## Optimum coil length of a lossy waveguide gyroscope

A Sagnac coil of fixed radius gains rotation signal in proportion to its length $L$ and loses light exponentially with $L$. With the power attenuation coefficient $\alpha$, the noise-equivalent rotation rate is smallest at

$$L_{\rm sh}=\frac{2}{\alpha}\quad\text{(shot noise)},\qquad L_{\rm det}=\frac{1}{\alpha}\quad\text{(detector noise)}.$$

The coil then transmits the fractions $e^{-2}$ and $e^{-1}$ of the power that enters it. The derivation below also gives the optimum when both noises act together.

### Premises and conventions

1. The coil has $N$ turns, all of radius $R$, so $L=2\pi RN$. The radius is held fixed while $L$ is varied. $L$ is first treated as continuous, and whole turns are restored at the end.
2. Source, coupler, coil and detector rotate rigidly at the rate $\Omega$ about the coil axis, whose centre rests in an inertial frame. The rim speed is $v=\Omega R$, and results are kept to first order in $v/c$.
3. Guided power decays as $P(z)=P(0)e^{-\alpha z}$, equally in both directions. The coefficient $\alpha$ does not depend on $L$ or on the power. Field amplitudes therefore decay as $e^{-\alpha z/2}$.
4. A lossless coupler with equal splitting feeds both ends of the coil. The power $P_0$ entering the coupler is fixed. Light returning to the input port is sent to a detector, and $\rho$ is the photocurrent per unit of power returning to that port. It includes any loss on the way to the detector.
5. A non-reciprocal phase bias $\phi_b$, independent of $L$, sets the operating point, with $0<\phi_b<\pi$.
6. The current noise consists of shot noise and an independent white detector noise of one-sided spectral density $S_d$, which does not depend on the light. Backscattering, polarisation coupling and excess intensity noise are absent.

Fields carry the time factor $e^{-i\omega t}$, with $\omega=2\pi c/\lambda$ and $\lambda$ the vacuum wavelength. The elementary charge is $q$.

### The Sagnac phase

Let $w$ be the phase velocity in the rest frame of a waveguide segment. It is the same for both directions, because the guide is reciprocal and both waves have the same frequency in that frame. In the inertial frame, the addition of collinear velocities gives the speeds

$$w_\pm=\frac{w\pm v}{1\pm wv/c^2},$$

with the upper sign for the wave that travels with the rotation.

While the co-rotating wave travels, the coupler moves ahead of it by $vt_+$. The wave must cover $w_+t_+=L+vt_+$. The counter-rotating wave meets the coupler after $w_-t_-=L-vt_-$. Hence

$$t_\pm=\frac{L}{w_\pm\mp v}.$$

The denominators simplify to

$$w_\pm\mp v=\frac{w\pm v\mp v-wv^2/c^2}{1\pm wv/c^2}=\frac{w\,(1-v^2/c^2)}{1\pm wv/c^2},$$

so that

$$t_+-t_-=\frac{L}{w(1-v^2/c^2)}\left[\left(1+\frac{wv}{c^2}\right)-\left(1-\frac{wv}{c^2}\right)\right]=\frac{2Lv}{c^2-v^2}.$$

The phase velocity has cancelled. To first order in $v/c$ the delay is $2LR\Omega/c^2$. Length contraction of the coil and the difference between rim time and inertial time change this result at higher order, since both enter through factors $1+O(v^2/c^2)$. Multiplication by $\omega$ gives the Sagnac phase

$$\phi_s=\frac{2\pi c}{\lambda}\,\frac{2LR\Omega}{c^2}=K L\,\Omega,\qquad K=\frac{4\pi R}{\lambda c}. \tag{1}$$

At fixed radius the phase per unit rotation rate is proportional to $L$.

### The detected current

Let the input field be $E_0$, and let the coupler have the transfer matrix

$$C=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.$$

It sends $E_0/\sqrt2$ into arm $a$ and $iE_0/\sqrt2$ into arm $b$. The wave launched into $a$ returns through $b$, and the wave launched into $b$ returns through $a$. Each has crossed the full coil once and carries the amplitude factor $e^{-\alpha L/2}$. With phases $\phi_+$ and $\phi_-$, the returning fields are

$$E_b=\frac{E_0}{\sqrt2}e^{-\alpha L/2}e^{i\phi_+},\qquad E_a=\frac{iE_0}{\sqrt2}e^{-\alpha L/2}e^{i\phi_-}.$$

The coupler matrix is symmetric and applies to the return passage as well. The field at the input port is

$$\frac{E_a+iE_b}{\sqrt2}=\frac{iE_0}{2}e^{-\alpha L/2}\left(e^{i\phi_+}+e^{i\phi_-}\right).$$

Its squared magnitude depends on the phase difference $\phi_+-\phi_-=\phi_b+\phi_s$. With $I_0=\rho P_0$, the photocurrent is

$$I=\frac{I_0}{2}\,e^{-\alpha L}\left[1+\cos(\phi_b+\phi_s)\right]. \tag{2}$$

The attenuation exponent is $\alpha L$: the power is split between two waves, and each of them passes through the coil once.

By the chain rule and (1), the response at $\Omega=0$ has the magnitude

$$\left|\frac{dI}{d\Omega}\right|=\frac{I_0}{2}\,e^{-\alpha L}\,\sin\phi_b\;KL. \tag{3}$$

### The noise-equivalent rotation rate

Independent photodetection events obey Poisson statistics and give a one-sided current noise density $2qI$. The two noises are independent, so their densities add. In a detection bandwidth $B$ the current variance at the operating point is

$$\sigma^2=(2qI+S_d)B=\left[qI_0(1+\cos\phi_b)e^{-\alpha L}+S_d\right]B.$$

The noise-equivalent rate $\Omega_n$ is defined as the rate whose signal equals $\sigma$, that is, $\Omega_n=\sigma/|dI/d\Omega|$. With (3),

$$\Omega_n(L)=\frac{2\sqrt{B}}{K I_0\sin\phi_b}\;\frac{e^{\alpha L}}{L}\,\sqrt{qI_0(1+\cos\phi_b)e^{-\alpha L}+S_d}\,. \tag{4}$$

A smaller $\Omega_n$ means a better sensitivity.

### An inequality that fixes both limits

For $k>0$ and $L>0$, consider $g(L)=e^{kL}/L$. With $u=kL$ it becomes $g=k\,e^{u}/u$. The function $h(u)=e^{u-1}-u$ has the derivative $e^{u-1}-1$, which is negative for $u<1$ and positive for $u>1$. Since $h(1)=0$, it follows that $e^{u-1}\ge u$, with equality at $u=1$ alone. Therefore

$$\frac{e^{kL}}{L}\ \ge\ k e,\qquad\text{with equality at } L=\frac1k. \tag{5}$$

This is a global minimum. Moreover $g'/g=k-1/L$, so $g$ falls before the minimum and rises after it.

### Shot-noise limit

Set $S_d=0$ in (4). The square root contributes a factor $e^{-\alpha L/2}$, which leaves $e^{\alpha L/2}/L$. For $0<\phi_b<\pi$, the identity $\sin^2\phi_b=(1+\cos\phi_b)(1-\cos\phi_b)$ reduces the bias factor:

$$\frac{\sqrt{1+\cos\phi_b}}{\sin\phi_b}=\frac{1}{\sqrt{1-\cos\phi_b}}.$$

The result is

$$\Omega_{\rm sh}(L)=\frac{\lambda c}{2\pi R}\sqrt{\frac{qB}{I_0(1-\cos\phi_b)}}\;\frac{e^{\alpha L/2}}{L}.$$

Inequality (5) with $k=\alpha/2$ gives

$$L_{\rm sh}=\frac{2}{\alpha},\qquad \Omega_{\rm sh}^{\min}=\frac{e\,\lambda c\,\alpha}{4\pi R}\sqrt{\frac{qB}{I_0(1-\cos\phi_b)}}\,. \tag{6}$$

The transmitted fraction is $e^{-\alpha L_{\rm sh}}=e^{-2}$, or 13.5 percent. The optimum length contains neither the optical power nor the bias, since both enter as prefactors. The minimum rate is proportional to $\alpha$: halving the attenuation doubles the optimum length and halves the noise-equivalent rate.

### Detector-noise limit

Now let $S_d$ alone remain under the square root in (4). Then

$$\Omega_{\rm det}(L)=\frac{\lambda c}{2\pi R}\,\frac{\sqrt{S_dB}}{I_0\sin\phi_b}\;\frac{e^{\alpha L}}{L},$$

and (5) with $k=\alpha$ gives

$$L_{\rm det}=\frac1\alpha,\qquad \Omega_{\rm det}^{\min}=\frac{e\,\lambda c\,\alpha}{2\pi R}\,\frac{\sqrt{S_dB}}{I_0\sin\phi_b}\,. \tag{7}$$

The factor of two between the lengths comes from the noise. Shot noise falls as the square root of the received power and offsets half of the exponent in the lost signal. A constant detector noise offsets none of it.

### Cost of a different length

In both limits, let $u$ be the actual length divided by the optimum length of that limit. Dividing $g$ by its minimum gives the same penalty:

$$\frac{\Omega_n(L)}{\Omega_n^{\min}}=\frac{e^{u-1}}{u}=1+\frac{(u-1)^2}{2}+O\!\left((u-1)^3\right). \tag{8}$$

A shot-noise-limited coil of length $1/\alpha$ has $u=1/2$, and its noise-equivalent rate exceeds the minimum by the factor $2/\sqrt e$, or 1.21. A detector-noise-limited coil of length $2/\alpha$ has $u=2$ and the factor $e/2$, or 1.36.

### Both noises together

Define $x=\alpha L$ and the noise ratio

$$r=\frac{S_d}{qI_0(1+\cos\phi_b)},$$

which compares detector noise with the shot noise that a lossless coil would give. Apart from a constant, the logarithm of (4) is

$$f(x)=x-\ln x+\tfrac12\ln\left(e^{-x}+r\right).$$

Its derivative is

$$f'(x)=1-\frac1x-\frac{s(x)}{2},\qquad s(x)=\frac{e^{-x}}{e^{-x}+r}=\frac{1}{1+re^{x}}.$$

Here $s$ is the share of shot noise in the total noise power. For $r>0$, $s$ decreases strictly with $x$, and $-1/x$ increases strictly. Thus $f'$ increases strictly and has at most one zero. At the two limiting lengths,

$$f'(1)=-\frac{s(1)}{2}<0,\qquad f'(2)=\frac{1-s(2)}{2}>0.$$

There is one zero, it lies between $x=1$ and $x=2$, and it is the global minimum. It satisfies

$$\alpha L_{\rm opt}=\frac{2}{2-s}, \tag{9}$$

with $s$ taken at the optimum. The values $s=1$ and $s=0$ return the two limits. Multiplying $f'(x)=0$ by $x(e^{-x}+r)$ and collecting terms gives the equation for numerical solution:

$$r\,(x-1)=e^{-x}\left(1-\frac{x}{2}\right). \tag{10}$$

### Role of the fixed radius

The signal in (1) is linear in $L$ because $R$ is held fixed. For comparison, take a single circular turn whose radius grows with its length, $R=L/2\pi$. Then $\phi_s=2L^2\Omega/(\lambda c)$, and the shot-noise-limited rate varies as

$$\frac{e^{\alpha L/2}}{L^2}=\left(\frac{e^{\alpha L/4}}{L}\right)^2.$$

By (5) with $k=\alpha/4$, its minimum lies at $L=4/\alpha$. The result $2/\alpha$ thus belongs to a coil that is lengthened by adding turns of equal radius.

### Loss in decibels and whole turns

A loss of $a$ decibels per unit length means $10\log_{10}[P(0)/P(L)]=aL$. Comparison with $P(L)=P(0)e^{-\alpha L}$ gives

$$\alpha=\frac{\ln 10}{10}\,a,\qquad L_{\rm sh}=\frac{20}{a\ln 10},\qquad L_{\rm det}=\frac{10}{a\ln 10}. \tag{11}$$

The total coil loss at the optimum is therefore independent of $a$: it is 8.69 dB in the shot-noise limit and 4.34 dB in the detector-noise limit.

For whole turns, the continuous optimum is $N_{\rm sh}=L_{\rm sh}/(2\pi R)$. Since $\Omega_{\rm sh}(L)$ falls up to $L_{\rm sh}$ and rises beyond it, the best whole number is one of the two neighbours of $N_{\rm sh}$ when $N_{\rm sh}>1$. Comparing $\Omega_{\rm sh}$ at these two values decides between them.

### Numerical illustration: a silicon nitride coil

Consider a model silicon nitride coil with a loss of 1 dB/m and radius 20 mm, operated at a vacuum wavelength of 1550 nm. The coupler receives 1 mW, the bias is $\phi_b=\pi/2$, and the bandwidth is 1 Hz. The current per unit of returned power is assumed to be $\rho=$ 0.5 A/W, and the detector noise density is assumed to be $S_d=$ 10⁻²³ A$^2$/Hz. The rates below are results of this model.

From (11), $\alpha=$ 0.230 m$^{-1}$. The current scale is $I_0=\rho P_0=$ 0.500 mA, and the noise ratio is $r=$ 0.125. Equation (10) then gives $x=$ 1.48, with a shot-noise share $s=$ 0.646 at the optimum. Equations (4), (6) and (7) give the following values for continuous length.

| Noise included | Optimum length (m) | Transmitted fraction | $\Omega_n$ (rad/s) |
|---|---:|---:|---:|
| Shot noise | 8.69 | 0.135 | 2.07 × 10⁻⁵ |
| Shot and detector noise | 6.42 | 0.228 | 2.69 × 10⁻⁵ |
| Detector noise | 4.34 | 0.368 | 1.46 × 10⁻⁵ |

In the shot-noise limit the continuous optimum corresponds to 69.1 turns. Comparison of the two neighbouring whole numbers selects 69 turns, with a total length of 8.67 m.

With both noises present, a coil of length $2/\alpha$ would have a noise-equivalent rate 1.07 times the value at $L_{\rm opt}$. For this model, the shot-noise design length is 8.69 m, and including the assumed detector noise shortens the optimum to 6.42 m.

Shot noise alone, detector noise alone and both together are compared through the noise-equivalent rate $\Omega_n$ as a function of coil length, with the loss of 1 dB/m, the radius of 20 mm and all other parameters of the model coil held fixed. The marked minimum for both noises lies between those of the two limits. Beyond its minimum, the detector-noise curve rises more steeply than the shot-noise curve does beyond its own.

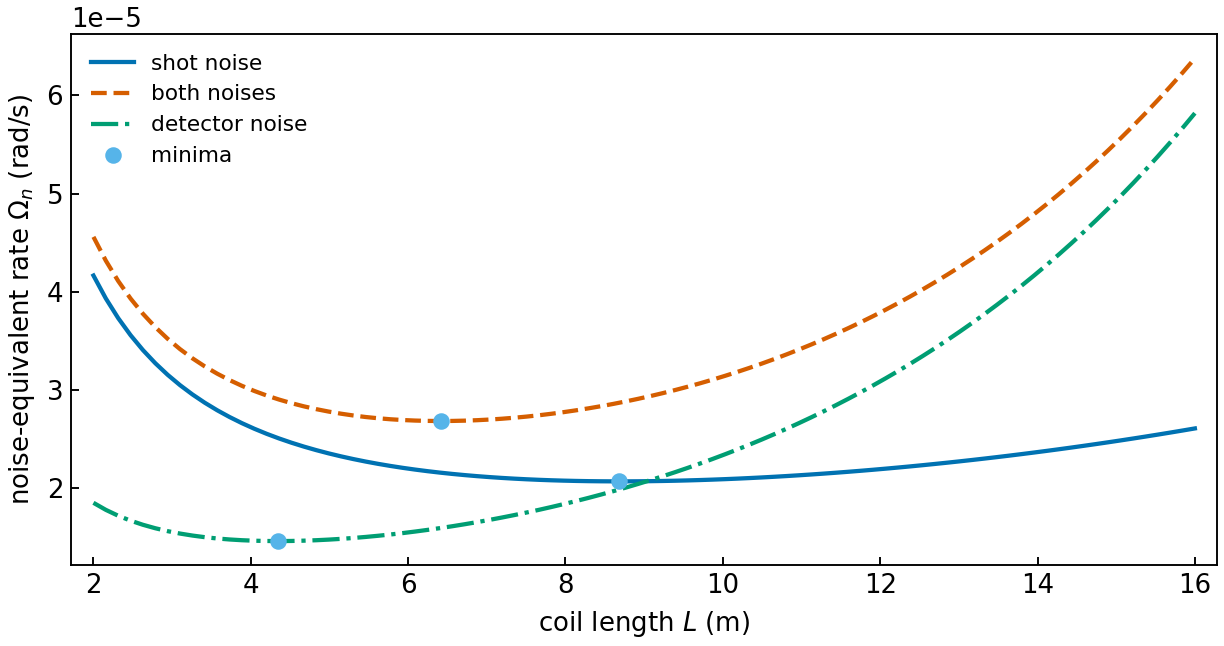

